Dear Clara,

In CuPt-ordered GaInP the L state along the ordering axis becomes a zone-centre state, and two orbitals suffice to show how it then absorbs light. One sits on a gallium plane, the other on an indium plane. The model can be solved in closed form and set against the perturbative rule, in which the folded transition borrows the fraction $|V_{\rm mix}/(E_\Gamma-E_{\rm fold})|^2$ of the direct one.

## Which state folds

Assume complete order on an undistorted cubic lattice of constant $a$, with $[111]$ as the ordering axis. The cation planes normal to this axis are $b=a/\sqrt3$ apart and alternate between Ga and In, so the pattern repeats after $d=2b$.

A bulk state of wavevector $\mathbf k_0$ lands at the zone centre of the ordered crystal if $e^{i\mathbf k_0\cdot\mathbf R}=1$ for every translation $\mathbf R$ that the ordered crystal retains. When $\mathbf k_0$ points along the axis, only the projection of $\mathbf R$ on the axis enters, and this projection is a multiple of $d$. The condition becomes

$$k_0=\frac{2\pi j}{d},\qquad j\ \text{integer}.$$

The point $L=(\pi/a)(1,1,1)$ has length $\sqrt3\,\pi/a=\pi/b=2\pi/d$, so it folds with $j=1$.

The other three L points do not fold to $\Gamma$. The in-plane translation $(a/2)(1,-1,0)$ gives the phase $-1$ to $(\pi/a)(-1,1,1)$ and to $(\pi/a)(1,-1,1)$. The in-plane translation $(a/2)(0,1,-1)$ does the same to $(\pi/a)(1,1,-1)$. One L valley out of four reaches the zone centre.

## The two-orbital model

Put one conduction orbital on each cation plane, with hopping $J>0$ between neighbouring planes and zero in-plane wavevector. Without ordering, every plane has the site energy $\varepsilon$ and the band is

$$E_c(k)=\varepsilon+2J\cos kb .$$

Hence $E_\Gamma=\varepsilon+2J$ and $E_L=\varepsilon-2J$, with the separation $\Delta=E_\Gamma-E_L=4J$. The sign of $J$ is a choice that places L below $\Gamma$, so that the model can have a pseudo-direct gap. It is no statement about the band order of GaInP.

Ordering shifts the site energy to $\varepsilon+V$ on Ga planes and $\varepsilon-V$ on In planes. Each plane has two neighbours of the other kind, so at the zone centre of the ordered crystal the Hamiltonian in the basis (Ga, In) is

$$H=\begin{pmatrix}\varepsilon+V&2J\\2J&\varepsilon-V\end{pmatrix}.$$

The bulk states are $|\Gamma\rangle=(|{\rm Ga}\rangle+|{\rm In}\rangle)/\sqrt2$ and $|L\rangle=(|{\rm Ga}\rangle-|{\rm In}\rangle)/\sqrt2$. In the basis $(\Gamma,L)$ the same Hamiltonian reads

$$H=\begin{pmatrix}E_\Gamma&V\\V&E_L\end{pmatrix}.$$

The mixing element $V_{\rm mix}$ is therefore $V$, half the difference between the two site energies.

For the valence band, take one orbital per plane with equal site energies on Ga and In planes, and a band whose maximum lies at $k=0$. This maximum is the zero of energy. Its state is the uniform combination of the two planes. Let light connect the valence and conduction orbitals of the same plane, with one momentum matrix element $p$ for both kinds of plane. A conduction state with amplitudes $c_{\rm Ga}$ and $c_{\rm In}$ then has the matrix element

$$M=\frac{p\,(c_{\rm Ga}+c_{\rm In})}{\sqrt2}=p\,c_\Gamma .$$

Without ordering, the transition from the valence maximum to $L$ has $M=0$, and the transition to $\Gamma$ has $M=p$. This second one is the direct transition of the rule.

## The solution

With $S=\sqrt{4J^2+V^2}$ the two energies are

$$E_\pm=\varepsilon\pm S .$$

At a wavevector $q$ along the axis, $2J$ is replaced by $2J\cos qb$. The lower branch becomes $\varepsilon-\sqrt{4J^2\cos^2 qb+V^2}$, which has a minimum at $q=0$. Along this axis both band edges thus lie at the zone centre, and the gap is $E_-$.

The first row of the eigenvalue equation for the lower state is $(E_\Gamma-E_-)c_\Gamma+Vc_L=0$. It gives the ratio of the $\Gamma$ and L weights:

$$r=\left|\frac{c_\Gamma}{c_L}\right|^2=\left(\frac{V}{E_\Gamma-E_-}\right)^2=\left(\frac{V}{2J+S}\right)^2 .$$

Normalisation gives the $\Gamma$ weight of the lower state:

$$w=\frac{r}{1+r}=\frac12\left(1-\frac{2J}{S}\right).$$

So $|M_-|^2=w\,p^2$. The upper state is orthogonal to the lower one and has $|M_+|^2=(1-w)\,p^2$. The sum stays at $p^2$: what the folded transition gains, the direct one loses. The ratio of the two is $|M_-|^2/|M_+|^2=r$.

## Comparison with the general rule

First-order perturbation theory for a folded state with one partner at $\Gamma$ gives the borrowed fraction

$$w^{(1)}=\left|\frac{V_{\rm mix}}{E_\Gamma-E_{\rm fold}}\right|^2=\left(\frac{V}{\Delta}\right)^2 .$$

Its premises are $|V_{\rm mix}|\ll|E_\Gamma-E_{\rm fold}|$ and a folded state that is dark by itself. Expanding the closed form in $x=V/\Delta$ gives

$$w=x^2-3x^4+\dots$$

The leading term is the rule. Since $S>2J$ for $V\neq0$, we have $r<x^2$, and $w<r$ follows from $w=r/(1+r)$. The rule thus overestimates the borrowed fraction in this model.

The closed form also shows how to repair it. The expression $|V/(E_\Gamma-E_{\rm fold})|^2$ becomes exact in the two-orbital model if $E_{\rm fold}$ is read as the shifted energy $E_-$, $E_\Gamma$ is kept at its value without ordering, and the strength is compared with that of the upper transition.

For numbers, take the assumed parameters $\varepsilon=$ 2 eV, $J=$ 50 meV and $V=$ 60 meV. Then $E_\Gamma=$ 2.10 eV, $E_L=$ 1.90 eV and $\Delta=$ 200 meV.

Partial order can be included through an order parameter $\eta$ between 0 and 1. Let alternate planes have the Ga fractions $(1+\eta)/2$ and $(1-\eta)/2$. If each plane is given its mean site energy, linear in composition, $V$ is replaced by $\eta V$.

| $\eta$ | $\eta V$ (meV) | rule $(\eta V/\Delta)^2$ | fraction $w$ | ratio $r$ | gap $E_-$ (eV) |
|---|---|---|---|---|---|
| 0.25 | 15.0 | 0.00562 | 0.00553 | 0.00556 | 1.8989 |
| 0.5 | 30.0 | 0.0225 | 0.0211 | 0.0215 | 1.8956 |
| 1 | 60 | 0.0900 | 0.0713 | 0.0767 | 1.8834 |

At complete order the rule lies 26% above the closed form. To leading order the borrowed fraction grows as $\eta^2$.

The squared matrix element of the folded transition, relative to the direct transition without ordering ($w$) or to the upper transition ($r$), is plotted against $V/\Delta$ together with the rule. The three curves merge at small $V/\Delta$, and with stronger mixing the rule rises increasingly above both closed forms. The vertical line marks complete order with the parameters assumed above, $V/\Delta=$ 0.30.

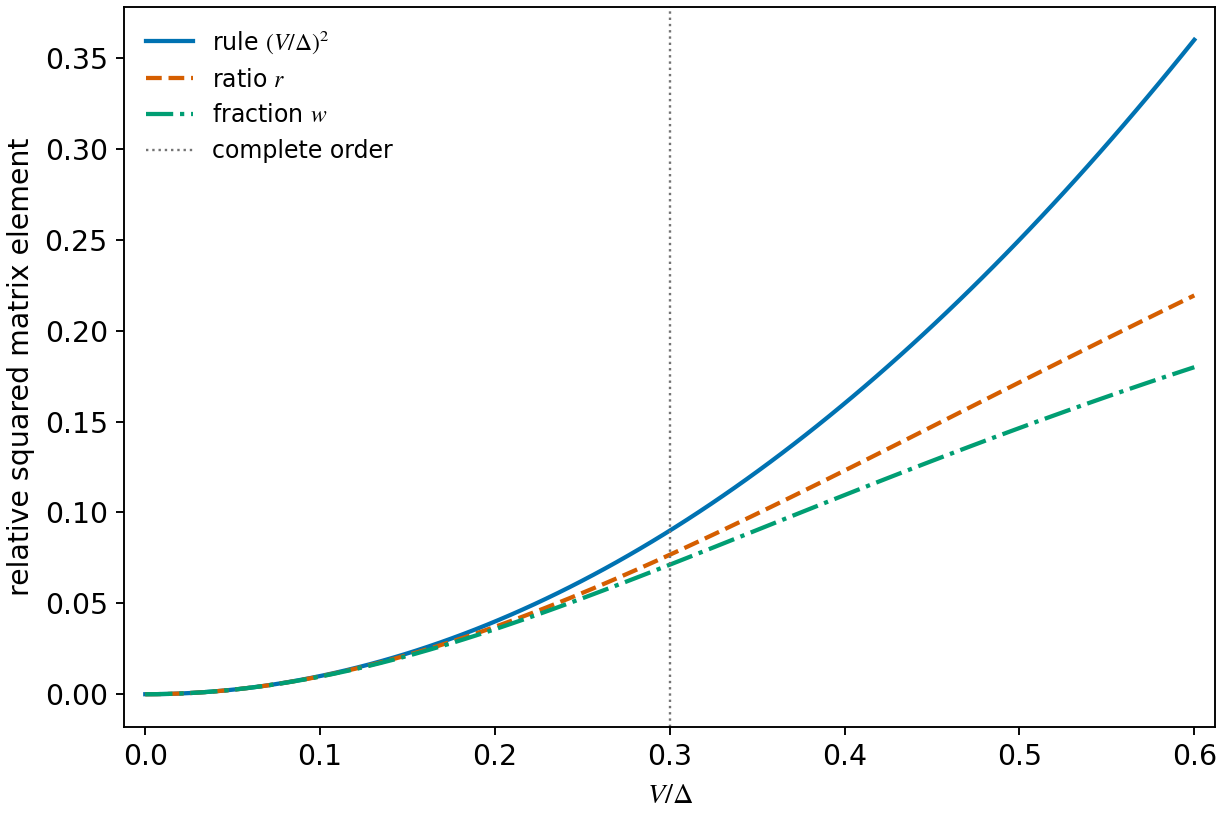

## From matrix elements to oscillator strength

The fractions above compare squared momentum matrix elements. With the convention $f=2|M|^2/(m_0E)$, where $m_0$ is the free-electron mass and $E$ the transition energy, the oscillator strength of the folded transition relative to the direct one without ordering is

$$\frac{f_-}{f_\Gamma}=w\,\frac{E_\Gamma}{E_-}.$$

At complete order this is 0.0794, compared with $w=$ 0.0713. The energy factor exceeds 1 because the folded transition lies lower.

## Reading a spectrum backwards

Suppose a spectrum shows two lines that this model describes, split by $D=E_+-E_-=2S$. Multiply each oscillator strength by its transition energy and divide the lower line's product by the upper one's to obtain $r$. From $r=(S-2J)/(S+2J)$ it follows that

$$\Delta=D\,\frac{1-r}{1+r},\qquad |V|=D\,\frac{\sqrt r}{1+r}.$$

For made-up readings of $D=$ 240 meV and $r=$ 0.05, the model returns $\Delta=$ 217 meV and $|V|=$ 51.1 meV. The sign of $V$ stays undetermined, because $D$ and $r$ depend on $V^2$.

If $r>1$, the lower line is the stronger one. The formula then gives $\Delta<0$: $\Gamma$ lies below L without ordering, and the folded state is the upper line. It still borrows strength, but the gap is direct and not pseudo-direct.

## A period that does not fold L

Now shift every third plane by $V$ and leave the others at $\varepsilon$. The period is $d=3b$, and L acquires the phase $e^{3i\pi}=-1$ over it, so the folding condition fails.

A ring of six planes contains both $\Gamma$ and L. The shifted planes are numbers 0 and 3, where the L amplitudes have opposite signs and the $\Gamma$ amplitudes have equal signs. Their contributions to $\langle\Gamma|V|L\rangle$ cancel.

The zero persists beyond first order. A translation by three planes commutes with the Hamiltonian, and its eigenvalue is $+1$ for $\Gamma$ and $-1$ for L. States with different eigenvalues do not mix at any strength of $V$. A small energy separation is thus of no help without the right period.

## The same rule on other axes

In $(\mathrm{GaAs})_n(\mathrm{AlAs})_m$ along $[001]$, with $n$ and $m$ counting layers of thickness $a/2$, the period is $d=(n+m)a/2$. The point $X_z$ has $k_0=2\pi/a$, so $k_0d=\pi(n+m)$. This is a multiple of $2\pi$ if and only if $n+m$ is even.

A valley inside the zone follows the same rule. Consider a model diamond-type lattice with atomic planes $a/4$ apart along $[001]$ and a valley at $k_0=\kappa(2\pi/a)$, with the assumed value $\kappa=$ 0.8. For a period of $N$ planes, folding requires $\kappa N/4=j$, so $N$ must be a multiple of 5. Lattice translations connect planes of the same sublattice, which makes $N$ even. The shortest period that folds this valley to $\Gamma$ has 10 planes, with $j=2$.

In each case the period decides whether the folded state can borrow from $\Gamma$ at all. The mixing element and the energy separation then decide how much.